# Counting hits on a sticky wafer

Silane gas at 823 K and 1 mTorr (133 mPa) pushes on a wafer twice: once when molecules arrive and again when they leave and the wafer recoils. The curves, calculated from the Maxwell velocity distribution, sort this push by the velocity component $v_z$ along the wafer's normal. The sticking probability $S$ is the fraction of arrivals that never leaves. Its four values are chosen for the model, not measured for silane. Wanjiru and Mateo want to know how many molecules strike the wafer each second.

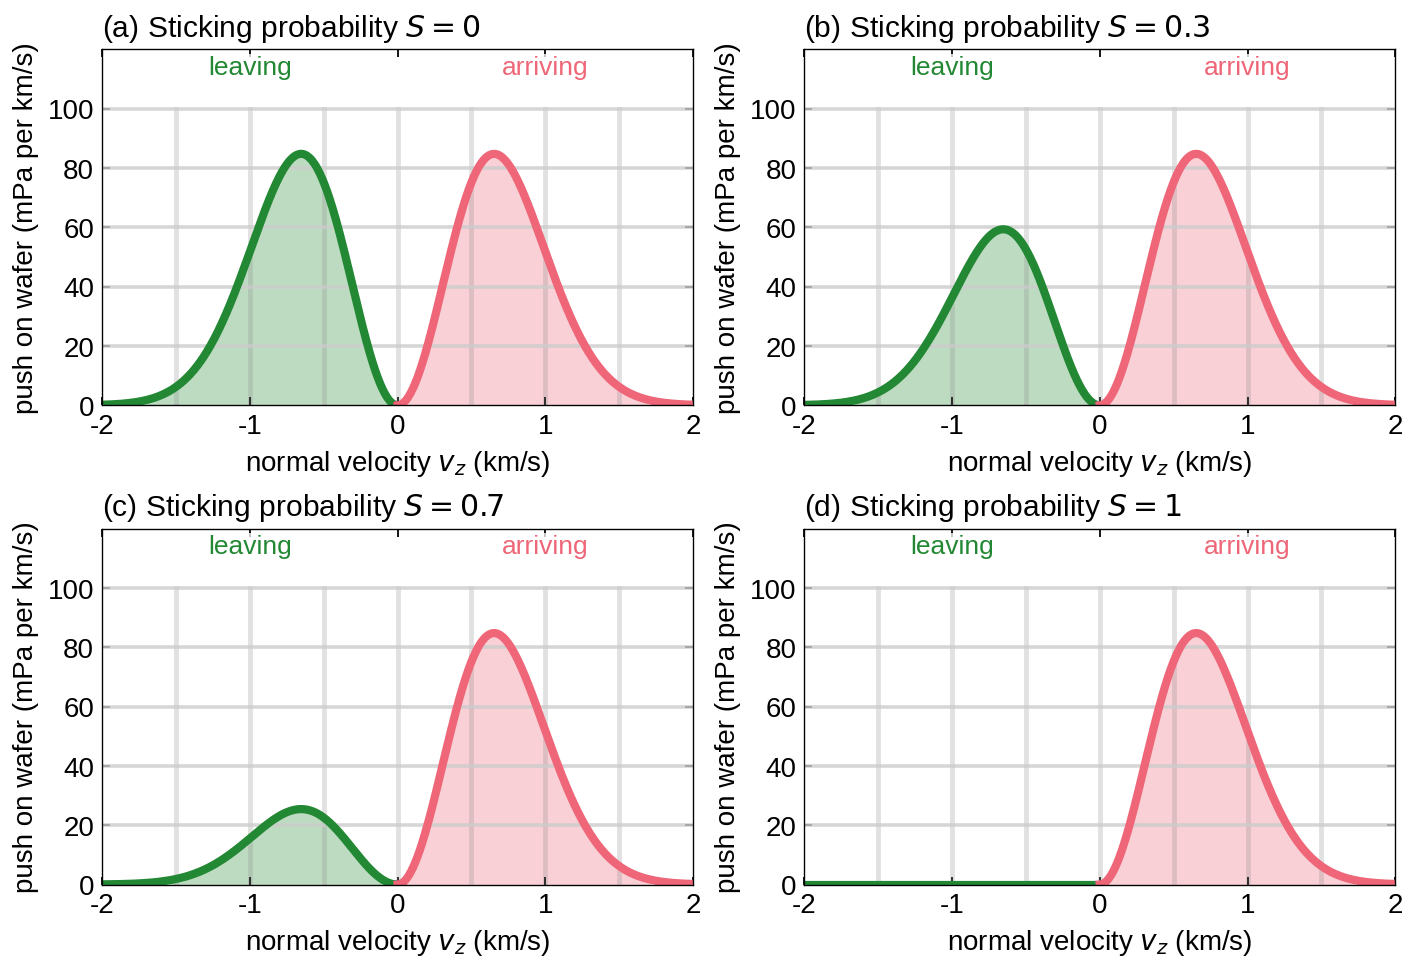

## Half the push, half the hits?

**Mateo:** From (a) to (d) the wafer loses half its push. Pressure comes from impacts, so the figure shows the impacts halving too.

**Wanjiru:** I say it shows the same number of impacts in all four panels.

**Mateo:** With half the force?

**Wanjiru:** Follow the salmon hill from panel to panel and compare its height, position and width. Then do the same with the green one.

**Mateo:** Only the green one changes.

**Wanjiru:** And an arriving molecule of mass $m$ delivers momentum $mv_z$. Divide the salmon curve by $mv_z$ at each velocity and you have the arrivals at that velocity. Same curve, same arrivals.

**Mateo:** All right, the lost push is lost recoil. But would a real gas keep supplying molecules so steadily to a wafer that swallows them all?

**Wanjiru:** Only if the arrivals come undisturbed from the source gas. For large $S$, that needs a mean free path long compared with the wafer or with its distance from the source. Otherwise the gas starts drifting towards the wafer. The model assumes it doesn't. It also returns the unstuck molecules with the gas's own temperature and ignores momentum carried off by reaction products.

## From a hill to a head count

**Mateo:** Then the number of hits should be hidden in the salmon hill. How do I get it out?

**Wanjiru:** Start with the area. One grid box is 0.5 km/s wide and 20 mPa per km/s high, so it is worth 10 mPa.

**Mateo:** Piecing the partial boxes together, I get a bit under seven. Say 67 mPa from arrivals alone.

**Wanjiru:** Now divide by the average momentum that one arrival brings, $m\bar u$, where $\bar u$ is the mean normal speed of the molecules that hit.

**Mateo:** Is that the speed under the summit?

**Wanjiru:** Slightly less. The hill counts each arrival in proportion to its speed, so fast ones weigh more than they would in a head count. If the summit lies at $v_p$, the hill has the shape $v_z^2e^{-v_z^2/v_p^2}$, and the head count has one factor of $v_z$ fewer. The ratio of the two areas gives

$$\bar u=\frac{\sqrt{\pi}}{2}\,v_p\approx0.89\,v_p .$$

**Mateo:** So I drop a line from the summit to the axis, read $v_p$, and take 89% of it. A silane molecule has a mass of $5.33\times10^{-26}$ kg. In SI units the arrival rate is

$$J\approx\frac{0.067\ \text{Pa}}{(5.33\times10^{-26}\ \text{kg})(0.89\,v_p)} .$$

With my reading of $v_p$, that comes to about $2\times10^{21}$ molecules per square metre per second.

**Wanjiru:** That's $2\times10^{17}$ per square centimetre per second, from a hill and a ruler.

**Mateo:** Yet the textbook formula is $J=P/\sqrt{2\pi mkT}$, with $k$ Boltzmann's constant and $T$ the gas temperature. If I measured the force per area on the wafer in (d) and used it as $P$, I'd get half our answer.

**Wanjiru:** Because that denominator equals $2m\bar u$: one $m\bar u$ for the arrival and, on average, one for the departure. In (d) the second never comes.

**Mateo:** So in (c), where three molecules in ten leave again, each hit is worth $1.3\,m\bar u$ on average. I'd add the green area to the salmon one and divide by that.

**Wanjiru:** Count the green boxes and try it. You should land on the same $J$.